# Time-dependent Stokes shift and gap fluctuations in a one-coordinate model

The relaxation of a dye's emission frequency after excitation is tied to the equilibrium fluctuations of its energy gap. We derive the general relation, then solve a model with one solvent coordinate in which each of its terms has a closed form.

## Premises and definitions

The nuclei move classically on a ground surface $V_g$ or an excited surface $V_e$, with $\beta=1/k_BT$. The gap is $U=V_e-V_g$. The bracket $\langle\cdots\rangle_j$ is an equilibrium average with dynamics on surface $j=g,e$, and inside it $\delta U=U-\langle U\rangle_j$. We assume the following.

1. Before $t=0$ the nuclei are in equilibrium on $V_g$. Excitation is instantaneous, leaves positions and momenta unchanged, and is equally probable for every configuration.
2. The motion on each surface preserves that surface's Boltzmann distribution and loses the memory of its initial condition.
3. The emission frequency $\nu(t)$ is defined by setting $h\nu(t)$ equal to the mean gap of the excited ensemble, so that $h\nu(\infty)=\langle U\rangle_e$.

The functions to be compared are

$$S(t)=\frac{\nu(t)-\nu(\infty)}{\nu(0)-\nu(\infty)},\qquad C_j(t)=\frac{\langle\delta U(0)\,\delta U(t)\rangle_j}{\langle\delta U^2\rangle_j}.$$

## The general statement

Since $e^{-\beta V_g}=e^{-\beta V_e}e^{\beta U}$, the initial ensemble is the excited-state equilibrium ensemble reweighted by $e^{\beta\delta U(0)}$. Hence

$$h[\nu(t)-\nu(\infty)]=\frac{\langle\delta U(t)\,e^{\beta\delta U(0)}\rangle_e}{\langle e^{\beta\delta U(0)}\rangle_e}.\tag{1}$$

The right side is the derivative with respect to $\mu$ of the cumulant generating function $\ln\langle e^{\epsilon\beta\delta U(0)+\mu\delta U(t)}\rangle_e$, taken at $\mu=0$ and $\epsilon=1$. Expanding in $\epsilon$ gives, where the series converges,

$$h[\nu(t)-\nu(\infty)]=\beta\langle\delta U(0)\,\delta U(t)\rangle_e+\frac{\beta^2}{2}\langle\delta U(0)^2\,\delta U(t)\rangle_e+\cdots\tag{2}$$

The later terms are joint cumulants of fourth and higher order. If $\delta U(0)$ and $\delta U(t)$ are jointly Gaussian on the excited surface, the generating function is quadratic and the series stops after its first term. Normalising then gives $S(t)=C_e(t)$ exactly, whatever the size of the shift. In general, $S$ is the right side of (1) divided by its value at $t=0$.

Ground-surface dynamics do not appear in (1). The equality $S=C_g$ therefore needs a further premise, which the model supplies below.

## The model

Take one dimensionless solvent coordinate $x$, scaled to unit thermal variance on the excited surface:

$$\beta V_e=\beta E+\tfrac12x^2,\qquad \beta V_g=\tfrac12(1-b)x^2-ax,$$

$$\beta U=\beta E+ax+\tfrac12bx^2.$$

Here $E$ is a constant energy, $a>0$ displaces the wells, and $0\le b<1$ makes their curvatures differ. In ground-state equilibrium $x$ is Gaussian, with mean $m=a/(1-b)$ and variance $s=1/(1-b)$.

On surface $j$ the coordinate obeys the Langevin equation

$$\ddot x=-\gamma\dot x-\omega^2\,\frac{d(\beta V_j)}{dx}+f(t),\qquad\langle f(t)f(t')\rangle=2\gamma\omega^2\delta(t-t'),$$

with Gaussian noise $f$ of zero mean. We choose $\gamma=2\omega$ on both surfaces, which damps the excited well critically. The solution on $V_e$ is

$$x(t)=\phi(t)\,x(0)+\eta(t),\qquad\phi(t)=(1+\omega t)\,e^{-\omega t}.$$

We define the inertial time $\tau$ of a decay curve by its initial form $1-t^2/2\tau^2$. For $\phi$ it is $\tau_0=1/\omega$.

The part $\eta(t)$ is linear in the initial velocity and the noise, so it is Gaussian, has zero mean and is independent of $x(0)$. Stationarity of $\langle x^2\rangle_e=1$ fixes its variance at $1-\phi^2$. The equilibrium velocity distribution is the same on both surfaces, so $\eta$ has these properties after excitation too.

On the excited surface $\beta\delta U=ax+\tfrac12b(x^2-1)$. Averaging over $\eta$ at a fixed starting point $x_0$ gives

$$\beta\,\overline{\delta U(t)}=a\phi\,x_0+\tfrac12b\phi^2\,(x_0^2-1).\tag{3}$$

Averaging (3) over the ground-state distribution of $x_0$ gives the shift $D(t)=\beta h[\nu(t)-\nu(\infty)]$:

$$D(t)=am\,\phi+\tfrac12b\,(m^2+s-1)\,\phi^2.\tag{4}$$

## Equal curvatures: the identity

For $b=0$ the gap is linear in $x$ and is therefore a Gaussian process. Equation (4) becomes $D=a^2\phi$. Multiplying (3) by $ax_0$ and averaging on $V_e$ gives $\beta^2\langle\delta U(0)\delta U(t)\rangle_e=a^2\phi$, so the first term of (2) is the whole shift.

On the ground surface, $x-a$ obeys the same equation of motion as $x$ does on the excited surface. Thus

$$S(t)=C_e(t)=C_g(t)=(1+\omega t)\,e^{-\omega t}.$$

With the reorganisation energy $\lambda=V_e(a)-V_e(0)=a^2k_BT/2$, the total shift is $2\lambda$ and the gap variance is $2\lambda k_BT$.

## Unequal curvatures: the correction

Let $D_n$ be $\beta$ times the $n$th term of (2). Multiply (3) by $\beta\delta U(0)$ or by $\tfrac12[\beta\delta U(0)]^2$, and use the Gaussian moments $\langle x^2\rangle_e=1$, $\langle x^4\rangle_e=3$ and $\langle x^6\rangle_e=15$:

$$D_1=a^2\phi+\tfrac12b^2\phi^2,\qquad D_2=a^2b\,\phi+\tfrac12b\,(a^2+b^2)\,\phi^2.$$

The third cumulant of $\beta U$ is $2D_2(0)=b(3a^2+b^2)$, so the gap is non-Gaussian for $b>0$.

The closed form (4) yields the same terms by a second route. The weight $e^{\epsilon\beta\delta U(0)}$ replaces $m$ by $\epsilon a/(1-\epsilon b)$ and $s$ by $1/(1-\epsilon b)$. The coefficient of $\epsilon^n$ in (4) is then

$$D_n=a^2b^{n-1}\phi+\tfrac12\left[(n-1)a^2b^{n-1}+b^{n+1}\right]\phi^2.$$

This reproduces $D_1$ and $D_2$, and the series sums to (4) because $b<1$.

Define the corrected response $S_2=[D_1(t)+D_2(t)]/[D_1(0)+D_2(0)]$. The curves $C_e$, $S_2$ and $S$ all have the form

$$G(\phi,r)=\frac{\phi+r\phi^2}{1+r},$$

with the respective ratios

$$r_e=\frac{b^2}{2a^2},\qquad r_2=r_e+\frac{b}{2(1+b)},\qquad r_S=r_e+\frac{b}{2(1-b)}.$$

In this model, therefore, $S=C_e$ holds if and only if the gap is Gaussian. The error $r_S-r_e$ is of first order in $b$, and the correction reduces it to $r_S-r_2=b^2/(1-b^2)$. Two such curves differ by

$$G(\phi,r)-G(\phi,r')=\frac{(r'-r)\,\phi(1-\phi)}{(1+r)(1+r')},$$

which is largest in magnitude at $\phi=1/2$.

On the ground surface, the variable $y=(x-m)/\sqrt s$ has unit variance, and $\beta\delta U=m\sqrt s\,y+\tfrac12bs\,(y^2-1)$. Its squared frequency is $(1-b)\omega^2$. Repeating the calculation of $D_1$ gives $C_g=G(\phi_g,r_g)$, where $r_g=(1-b)r_e$ and

$$\phi_g(t)=e^{-\omega t}\left[\cosh(\sqrt b\,\omega t)+\frac{\sinh(\sqrt b\,\omega t)}{\sqrt b}\right].$$

Expanding at short times gives the inertial time $\tau_0\sqrt{(1+r)/(1+2r)}$ for $G(\phi,r)$. For $C_g$ it carries a further factor $1/\sqrt{1-b}$.

## Numbers

Consider a model dye in a polar solvent at 300 K, with assumed values $\tau_0$ = 50 fs and $\lambda/hc$ = 1000 cm⁻¹. All results below are the model's. For $b=0$ these inputs give $a$ = 3.10, a total shift of 2000 cm⁻¹ and a gap standard deviation of 646 cm⁻¹.

For the non-Gaussian case we keep $a$ and $\omega$ and assume $b$ = 0.2. The column $\phi$ gives the common curve for $b=0$, and the four columns after it belong to the non-Gaussian case.

| $t$ (fs) | $\phi$ | $S$ | $S_2$ | $C_e$ | $C_g$ |
|---|---|---|---|---|---|
| 25 | 0.910 | 0.901 | 0.903 | 0.910 | 0.927 |
| 50 | 0.736 | 0.714 | 0.720 | 0.735 | 0.785 |
| 100 | 0.406 | 0.379 | 0.387 | 0.406 | 0.501 |
| 200 | 0.092 | 0.082 | 0.085 | 0.091 | 0.175 |

At each tabulated time $S<S_2<C_e<C_g$. The inertial times are 47.40 fs for $S$, 49.95 fs for $C_e$ and 55.86 fs for $C_g$.

How far do $C_g$, $C_e$ and $S_2$ stray from the response $S$ over the whole decay? The plot shows each difference against time for $b$ = 0.2, $a$ = 3.10 and $\tau_0$ = 50 fs. The largest is that of $C_g$, which relaxes more slowly in the softer ground well, while $C_e-S$ and the smaller corrected error $S_2-S$ both peak where $\phi=1/2$.

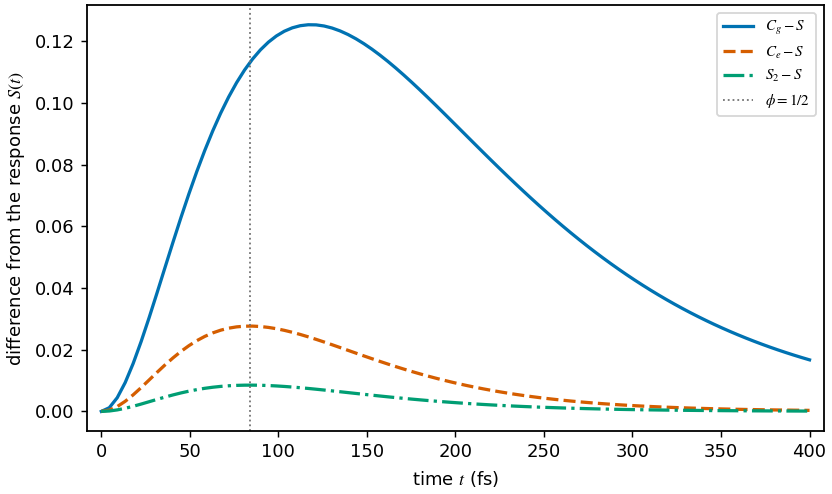

The difference $C_e-S$ peaks at 83.9 fs with the value 0.028, and the correction lowers this to $S_2-S$ = 0.0085. The total shift from (4) is 2818 cm⁻¹. The first term of (2) gives 2004 cm⁻¹, and the first two terms give 2605 cm⁻¹.

## Gaussian statistics do not imply $S=C_g$

Return to $b=0$, but assume a ground-surface friction $\gamma=5\omega/2$, with the noise strength to match. Keep $\gamma=2\omega$ on the excited surface. The gap is Gaussian on both surfaces with the same variance, and $S=C_e=\phi$ as before. The decay rates in the ground well are now $\omega/2$ and $2\omega$, so

$$C_g(t)=\tfrac13\left(4e^{-\omega t/2}-e^{-2\omega t}\right).$$

At 100 fs this gives $C_g$ = 0.484, against $S$ = 0.406. Gaussian statistics on the excited surface thus give $S=C_e$, and the identity extends to $C_g$ when the gap fluctuations also follow the same dynamics on both surfaces.